# Committee uncertainty: calibration and propagation to thermal averages

A committee is a set of $M$ interatomic potentials $V_1,\dots,V_M$ fitted to the same reference method, such as an electronic-structure calculation with fixed settings. The simulation runs on the mean of these potentials. The *model error* of a simulated quantity is its deviation from the value that the reference potential would give. By this definition it contains neither the error of the reference method itself nor the noise of a finite run.

The disagreement among the members is turned into an estimate of the model error in three stages. The spread is first calibrated against known reference values, then carried over to thermal averages, and finally converted into an error bar on a transition temperature.

## 1. Conventions and premises

A configuration $x$ comprises the atomic positions and the simulation cell, whose volume is $\Omega(x)$. The mean potential and the deviations of the members from it are

$$\bar V=\frac1M\sum_{i=1}^M V_i,\qquad u_i=V_i-\bar V,\qquad \sum_{i=1}^M u_i=0. \tag{1}$$

Two kinds of average occur. The symbols $\mathrm E$ and $\mathrm{Var}$ refer to random draws of the potentials. Angle brackets denote a thermal average over configurations, and $\mathrm{Cov}(A,B)=\langle AB\rangle-\langle A\rangle\langle B\rangle$ is the thermal covariance. Without a subscript, both belong to the mean potential $\bar V$.

**P1, members.** The $V_i$ are independent draws of a Gaussian random function with mean $\mu(x)$ and with covariance $C(x,x')$ between the energies of two configurations.

**P2, reference.** The unknown reference potential $V_{\rm ref}$ is treated as a further Gaussian draw, independent of the members, with the same mean $\mu$ and with covariance $\alpha^2C(x,x')$. One scale factor $\alpha$ holds for all pairs of configurations. For $\alpha>1$ the reference scatters more widely than a member does.

**P3, validation.** Reference values are known for $N$ quantities that were not used in the fit. Each is linear in the potential and has a nonzero variance under P1.

**P4, sampling.** Configurations follow classical equilibrium at temperature $T$ and pressure $p$, with weight $\exp[-\beta(V+p\Omega)]$ and $\beta=1/k_BT$. Thermal averages are finite and converged. An observable $A(x)$ is the same function for all potentials, and neither it nor the potentials depend on $T$.

**P5, first order.** Thermal averages are expanded to first order in the differences among $V_i$, $V_{\rm ref}$ and $\mu$.

A quantity is linear in the potential if it has the form $y=\Lambda[V]$ with a fixed linear operation $\Lambda$. The energy of a configuration, an energy difference and a force component are of this form. A linear operation on a Gaussian function gives a Gaussian number, so P1 and P2 imply

$$y_i=m+\sigma z_i,\qquad y_{\rm ref}=m+\alpha\sigma z_0. \tag{2}$$

Here $z_0,z_1,\dots,z_M$ are independent standard normal variables, while $m$ and $\sigma$ are unknown and differ from one quantity to the next. The committee supplies a prediction $\bar y$ and a spread $s$, defined with the divisor $M-1$:

$$\bar y=\frac1M\sum_{i=1}^M y_i,\qquad s^2=\frac1{M-1}\sum_{i=1}^M(y_i-\bar y)^2. \tag{3}$$

## 2. Calibrating the spread

### Step 1: Separate the mean from the spread

Transform the vector $(z_1,\dots,z_M)$ with an orthogonal matrix whose first row is $(1,\dots,1)/\sqrt M$, and call the new components $w_1,\dots,w_M$. The joint density of the $z_i$ depends on them through the length of the vector, which the transformation preserves. The $w_k$ are therefore independent standard normal variables too.

By construction $w_1=\sqrt M\,\bar z$, where $\bar z$ is the mean of $z_1,\dots,z_M$. It follows that

$$\sum_{i=1}^M(z_i-\bar z)^2=\sum_{i=1}^M z_i^2-M\bar z^2=\sum_{k=2}^M w_k^2\equiv Q.$$

With $\nu=M-1$, the definitions (3) become

$$\bar y=m+\frac{\sigma w_1}{\sqrt M},\qquad s^2=\sigma^2\frac Q\nu. \tag{4}$$

As a sum of $\nu$ squared standard normal variables, $Q$ has the chi-squared distribution with $\nu$ degrees of freedom. Its mean is $\nu$, so $\mathrm E[s^2]=\sigma^2$. Since $Q$ contains neither $w_1$ nor $z_0$, the spread is independent of both $\bar y$ and $y_{\rm ref}$.

### Step 2: Find the error of the prediction

Equations (2) and (4) give the prediction error

$$\eta=y_{\rm ref}-\bar y=\sigma\left(\alpha z_0-\frac{w_1}{\sqrt M}\right).$$

The two terms are independent Gaussians of zero mean, so their variances add:

$$\eta=\kappa\sigma z,\qquad \kappa^2=\alpha^2+\frac1M. \tag{5}$$

The variable $z$ is standard normal and independent of $Q$. The term $\alpha^2$ is the scatter of the reference about $m$, and the term $1/M$ is the scatter of the mean of a finite committee about $m$. Dividing the squared error by the squared spread removes the unknown $\sigma$:

$$r=\frac{(y_{\rm ref}-\bar y)^2}{s^2}=\kappa^2\,\nu\,\frac{z^2}{Q}. \tag{6}$$

Every validation quantity thus has the same distribution of $r$, whatever its own $m$ and $\sigma$, and their ratios can be pooled.

### Step 3: Average the inverse spread

Averaging (6) requires the inverse moments of $Q$. With the chi-squared density and the substitution $Q=2t$, they reduce to the integral that defines the gamma function:

$$\mathrm E[Q^{-k}]=\int_0^\infty\frac{Q^{\nu/2-k-1}e^{-Q/2}}{2^{\nu/2}\,\Gamma(\nu/2)}\,dQ=\frac{\Gamma(\nu/2-k)}{2^k\,\Gamma(\nu/2)}. \tag{7}$$

The integral converges at $Q=0$ for $\nu>2k$ and diverges otherwise. The recurrence $\Gamma(t+1)=t\,\Gamma(t)$ gives

$$\mathrm E[Q^{-1}]=\frac1{M-3},\qquad \mathrm E[Q^{-2}]=\frac1{(M-3)(M-5)},$$

for $M\ge4$ and $M\ge6$ respectively. Because $z$ and $Q$ are independent and $\mathrm E[z^2]=1$,

$$\mathrm E[r]=\left(\alpha^2+\frac1M\right)\frac{M-1}{M-3}. \tag{8}$$

The factor $(M-1)/(M-3)$ arises because $1/s^2$ overestimates $1/\sigma^2$ on average, although $s^2$ estimates $\sigma^2$ without bias. For two or three members the mean of $r$ is infinite.

### Step 4: Solve for the scale factor

Let $\bar r$ be the mean of $r$ over the $N$ validation quantities. Expectation is linear, so $\mathrm E[\bar r]=\mathrm E[r]$ even if these quantities are correlated. Solving (8) for $\alpha^2$ and inserting $\bar r$ gives an estimator, marked by a hat, whose expectation is $\alpha^2$:

$$\boxed{\hat\alpha^2=-\frac1M+\frac{M-3}{M-1}\,\bar r,\qquad \bar r=\frac1N\sum_{j=1}^N\frac{(y_{{\rm ref},j}-\bar y_j)^2}{s_j^2}.} \tag{9}$$

The corresponding unbiased estimator of $\kappa^2$ is $\hat\kappa^2=\bar r\,(M-3)/(M-1)$. A finite validation set can make $\hat\alpha^2$ negative, whereas $\hat\kappa^2$ cannot be negative. The absence of bias refers to the squares: by Jensen's inequality, the root obeys $\mathrm E[\hat\kappa]\le\kappa$.

### Step 5: Find the precision of the calibration

With $\mathrm E[z^4]=3$ and the second inverse moment of $Q$, equation (6) gives

$$\mathrm E[r^2]=\frac{3\kappa^4(M-1)^2}{(M-3)(M-5)},\qquad \frac{\mathrm{Var}[r]}{\mathrm E[r]^2}=\frac{3(M-3)}{M-5}-1=\frac{2(M-2)}{M-5}.$$

Assume for this step that the validation quantities are mutually independent. The variance of $\bar r$ is then that of $r$ divided by $N$, and

$$\mathrm{Var}[\hat\alpha^2]=\mathrm{Var}[\hat\kappa^2]=\frac{2\kappa^4}{N}\,\frac{M-2}{M-5}. \tag{10}$$

Four members therefore suffice for an unbiased estimate, but a finite variance takes six.

Equations (4) and (5) also fix the distribution of the error in units of the calibrated spread:

$$\frac{y_{\rm ref}-\bar y}{\kappa s}=\frac{z}{\sqrt{Q/\nu}}. \tag{11}$$

The right side is the definition of a Student variable with $M-1$ degrees of freedom. For known $\kappa$, the interval $\bar y\pm t_*\kappa s$ contains the reference value with a chosen probability when $t_*$ is the two-sided Student quantile for that probability.

## 3. Propagating to thermal averages

### Step 6: Express each member's average through the mean potential

Connect the mean potential to member $i$ by the path $V_\lambda=\bar V+\lambda u_i$, with $\lambda$ running from 0 to 1. The thermal weight of $V_\lambda$ is that of $\bar V$ multiplied by $e^{-\beta\lambda u_i}$. Dividing the numerator and denominator of the average by the partition function of $\bar V$ gives

$$\langle A\rangle_\lambda=\frac{\langle A\,e^{-\beta\lambda u_i}\rangle}{\langle e^{-\beta\lambda u_i}\rangle}. \tag{12}$$

At $\lambda=1$ this is the member average $\langle A\rangle_i$, written in terms of configurations sampled with $\bar V$.

The cost of evaluating (12) directly follows from the scatter of the weights. If $u_i$ is Gaussian in the sampled ensemble with variance $v$, completing the square gives $\langle e^{-k\beta u_i}\rangle=\exp(-k\beta\langle u_i\rangle+k^2\beta^2v/2)$. The cases $k=1$ and $k=2$ show that the weight $e^{-\beta u_i}$ has the relative variance $e^{\beta^2v}-1$. The number of independent frames needed for a fixed relative precision of the denominator is proportional to this quantity. An expansion in $\lambda$ removes the exponential weights.

### Step 7: Expand to first order

Differentiating (12) brings down a factor $-\beta u_i$ in the numerator and in the denominator. By the quotient rule,

$$\frac{d\langle A\rangle_\lambda}{d\lambda}=-\beta\left(\langle Au_i\rangle_\lambda-\langle A\rangle_\lambda\langle u_i\rangle_\lambda\right)=-\beta\,\mathrm{Cov}_\lambda(A,u_i). \tag{13}$$

This rule holds for any observable, so it can be applied to each of the three averages inside the covariance. With all averages taken at $\lambda$,

$$\frac{d^2\langle A\rangle_\lambda}{d\lambda^2}=\beta^2\left(\langle Au_i^2\rangle_\lambda-2\langle Au_i\rangle_\lambda\langle u_i\rangle_\lambda-\langle A\rangle_\lambda\langle u_i^2\rangle_\lambda+2\langle A\rangle_\lambda\langle u_i\rangle_\lambda^2\right).$$

The bracket equals $\langle\delta A\,(\delta u_i)^2\rangle_\lambda$, where $\delta$ denotes the deviation from the thermal mean in that ensemble. Taylor's theorem between $\lambda=0$ and $\lambda=1$ now gives

$$\boxed{\langle A\rangle_i=\langle A\rangle-\beta\,\mathrm{Cov}(A,V_i-\bar V)+R_i.} \tag{14}$$

The remainder is $R_i=\tfrac12\beta^2\langle\delta A\,(\delta u_i)^2\rangle_\lambda$ at some $\lambda$ between 0 and 1. It is of second order in $u_i$ and is dropped under P5.

The minus sign means that a member which raises the energy where $A$ is large makes those configurations rarer and lowers the average. A constant added to a member drops out of the covariance. One trajectory, with $A$ and the $M$ member energies stored for each frame, supplies all $M$ covariances.

Write the first-order shifts as $a_i=-\beta\,\mathrm{Cov}(A,u_i)$. They sum to zero by (1), so the member averages are centred on $\langle A\rangle$ and have the spread

$$s_A^2=\frac1{M-1}\sum_{i=1}^M a_i^2=\frac{\beta^2}{M-1}\sum_{i=1}^M\mathrm{Cov}(A,u_i)^2. \tag{15}$$

### Step 8: Convert the spread into a model error

The operation $\Lambda_A[f]=-\beta\,\mathrm{Cov}(A,f)$ is linear in $f$, but its thermal weights depend on the random function $\bar V$. Replacing them by the weights of the fixed function $\mu$ changes the operation by a term of first order in $\bar V-\mu$. Since $\Lambda_A$ acts here on differences of potentials, which are themselves of first order, the results change at second order. Under P5, $\Lambda_A$ therefore counts as a fixed linear operation, and Section 2 applies to $y=\Lambda_A[V]$.

For this quantity $y_i-\bar y=a_i$, so its spread is $s_A$. Step 7 with $V_{\rm ref}$ in place of $V_i$ identifies its prediction error:

$$y_{\rm ref}-\bar y=\Lambda_A[V_{\rm ref}-\bar V]=\langle A\rangle_{\rm ref}-\langle A\rangle.$$

Let $\sigma_A$ be the value of $\sigma$ for this quantity. By (5) the mean square model error is $\kappa^2\sigma_A^2$, and by (4) $s_A^2$ is an unbiased estimate of $\sigma_A^2$. The root-mean-square model error is thus estimated by

$$\boxed{\varepsilon_A=\kappa\,s_A=\sqrt{\alpha^2+\frac1M}\;s_A,} \tag{16}$$

with $\kappa$ taken from the calibration (9). Intervals follow from (11). Enlarging the committee reduces the term $1/M$ and leaves the term $\alpha^2$ in place.

Squaring the linear operation and taking the expectation shows what $\sigma_A$ depends on:

$$\sigma_A^2=\beta^2\iint\rho(x)\,\rho(x')\,\delta A(x)\,\delta A(x')\,C(x,x')\,dx\,dx',$$

where $\rho$ is the normalised thermal weight. This integral contains the covariance between different configurations, whereas the ratio $r$ for the energy of one configuration involves the diagonal $C(x,x)$. Transferring $\alpha$ from single energies to thermal averages therefore rests on P2, which assigns the same factor to both.

## 4. Propagating to a transition temperature

### Step 9: Take the phase population as the observable

Divide configuration space into a cubic region, c, and a tetragonal region, t, using the same division for all potentials. Let $h(x)$ be 1 in the cubic region and 0 in the tetragonal one. The cubic population is $P=\langle h\rangle$, and the difference of the Gibbs energies of the cell is

$$\Delta G=G_c-G_t=-k_BT\ln\frac{P}{1-P}.$$

The transition temperature $T_0$ of the mean potential is defined by $\Delta G=0$, that is, by $P=1/2$.

For any function $f$, let $\langle f\rangle_c$ and $\langle f\rangle_t$ be its averages within the two regions. Then $\langle hf\rangle=P\langle f\rangle_c$ and $\langle f\rangle=P\langle f\rangle_c+(1-P)\langle f\rangle_t$, so

$$\mathrm{Cov}(h,f)=P(1-P)\left(\langle f\rangle_c-\langle f\rangle_t\right). \tag{17}$$

Define $D_i=\langle u_i\rangle_c-\langle u_i\rangle_t$, the energy by which member $i$ raises the cubic phase relative to the tetragonal phase. Define also $L=\langle H\rangle_c-\langle H\rangle_t$ with $H=\bar V+p\Omega$. The mean kinetic energy is the same in both phases by equipartition, so $L$ at $T_0$ is the latent heat of the cell, which is taken to be nonzero.

Equation (14) with $A=h$ gives the shift of the population at fixed temperature. Differentiating the weight $e^{-\beta H}$ as in (13) gives $\partial P/\partial\beta=-\mathrm{Cov}(h,H)$, and $d\beta/dT=-1/k_BT^2$. With (17), these two responses are

$$P_i-P=-\frac{P(1-P)\,D_i}{k_BT},\qquad \frac{\partial P}{\partial T}=\frac{P(1-P)\,L}{k_BT^2}. \tag{18}$$

### Step 10: Restore coexistence

At the transition temperature $T_i$ of member $i$, the change of temperature cancels the change of potential and the population is again $1/2$. To first order,

$$P(1-P)\left[-\frac{D_i}{k_BT_0}+\frac{L\,(T_i-T_0)}{k_BT_0^2}\right]=0,$$

which gives

$$T_i-T_0=T_0\,\frac{D_i}{L}. \tag{19}$$

For $L>0$, a member that raises the cubic phase has a higher transition temperature. The populations have cancelled, so $D_i$ and $L$ can be taken from two separate runs at $T_0$, each confined to one phase.

The shift (19) is linear in $u_i$, so the argument of Step 8 applies to it. For a cell of $n$ formula units, write $d_i=D_i/n$ and $\ell=L/n$. The model error of the transition temperature is

$$\boxed{\varepsilon_T=\kappa\,\frac{T_0\,s_d}{|\ell|},\qquad s_d^2=\frac1{M-1}\sum_{i=1}^M d_i^2.} \tag{20}$$

## 5. Range of validity

The estimator (9) rests on P1 to P3 and on $M\ge4$. Its variance (10) requires in addition $M\ge6$ and independent validation quantities. Equation (14), with its remainder, rests on P4 and uses no statistical premise about the committee. The error estimates (16) and (20) use all five premises, and (20) also requires a common division into phases and $L\ne0$. The intervals from (11) treat $\kappa$ as known.

## 6. Illustration: the tetragonal–cubic transition in a model of ZrO₂

Consider a model ZrO₂ cell with a tetragonal phase at low temperature and a cubic phase at high temperature. All its parameters are assumed, and the results belong to the model, not to the material.

The assumed cell holds $n$ = 32 formula units. Its mean potential has an assumed transition temperature $T_0$ = 2500 K and an assumed latent heat $\ell$ = 50 meV per formula unit. The committee has an assumed $M$ = 8 members. An assumed validation set of $N$ = 400 independent energies gives the assumed mean ratio $\bar r$ = 4.0.

**Calibration.** Equation (9) gives $\hat\alpha^2$ = 2.73, with a standard error of 0.29 from (10) evaluated at $\hat\kappa$. The scale factors are $\hat\alpha$ = 1.65 and $\hat\kappa$ = 1.69. To first order the relative standard error of $\hat\kappa$ is half that of $\hat\kappa^2$, or 5.0%. The uncorrected factor $\sqrt{\bar r}$ = 2 exceeds $\hat\kappa$ by 18%.

**A closed form for comparison.** Assume further that $L$ is independent of temperature and that each $u_i$ is constant within each phase. The Gibbs–Helmholtz relation $\partial(\beta\Delta G)/\partial\beta=L$, with $\Delta G=0$ at $T_0$, then gives $\Delta G=L(1-T/T_0)$. Member $i$ multiplies the weight of each phase by a constant factor, which adds $D_i$ to this difference:

$$P_i(T)=\frac1{1+\exp\{\beta\,[L(1-T/T_0)+D_i]\}}. \tag{21}$$

This population equals $1/2$ at $T=T_0(1+D_i/L)$, so (19) has no remainder in this model.

**Member results.** The table lists assumed values of $d_i$ per formula unit, which sum to zero as (1) requires. The populations are evaluated at $T_0$, where (18) reduces to $P_i=1/2-nd_i/(4k_BT_0)$.

| Member | $d_i$ (meV) | $P_i$ from (18) | $P_i$ from (21) | $T_i$ from (19) (K) |
|---|---|---|---|---|
| 1 | -1.2 | 0.5446 | 0.5444 | 2440 |
| 2 | -0.7 | 0.5260 | 0.5260 | 2465 |
| 3 | -0.4 | 0.5149 | 0.5148 | 2480 |
| 4 | -0.3 | 0.5111 | 0.5111 | 2485 |
| 5 | 0.2 | 0.4926 | 0.4926 | 2510 |
| 6 | 0.4 | 0.4851 | 0.4852 | 2520 |
| 7 | 0.9 | 0.4666 | 0.4666 | 2545 |
| 8 | 1.1 | 0.4592 | 0.4592 | 2555 |

**Error of the thermal average.** The first-order populations differ from the closed form by at most 1.2 × 10⁻⁴. Their spread (15) is 0.0294, and (16) turns it into a model error of $\varepsilon_P$ = 0.0498. An energy offset of the calibrated size, $D=n\hat\kappa s_d$, changes the closed-form population by 0.0496 in magnitude, so the first-order result agrees with (21) to better than one percent at that size.

**Error of the transition temperature.** The energy offsets have the spread $s_d$ = 0.793 meV per formula unit. Each meV per formula unit moves the transition by 50 K, so the member temperatures have a spread of 39.6 K. Multiplying by $\hat\kappa$ as in (20) gives the model error $\varepsilon_T$ = 67 K.

For a probability of 95% and 7 degrees of freedom, the Student quantile is $t_*$ = 2.36. With $\hat\kappa$ taken as the known value of $\kappa$, the interval $T_0\pm t_*\varepsilon_T$ for the transition temperature of the model's reference potential runs from 2342 K to 2658 K.

Step 10, the restoring of coexistence, can be followed in the plot of the closed-form population (21) against temperature, drawn with $n$ = 32, $\ell$ = 50 meV and $T_0$ = 2500 K for the mean potential and for four energy offsets $d$ per formula unit. An offset of the calibrated size, $\hat\kappa s_d$ = 1.34 meV in either direction, changes the population at $T_0$ by about $\varepsilon_P$ and moves the crossing of $P=1/2$ by $\varepsilon_T$ = 67 K. The outer curves, with offsets $t_*$ times as large, cross $P=1/2$ at the ends of the 95% interval.

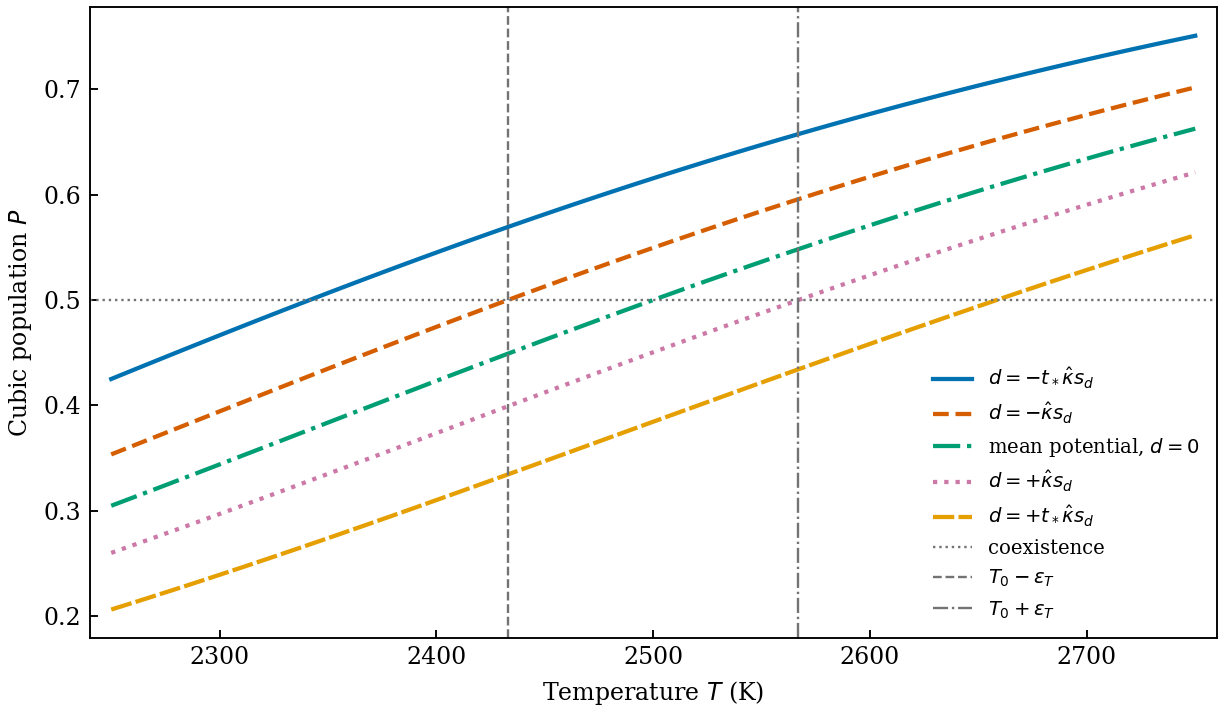

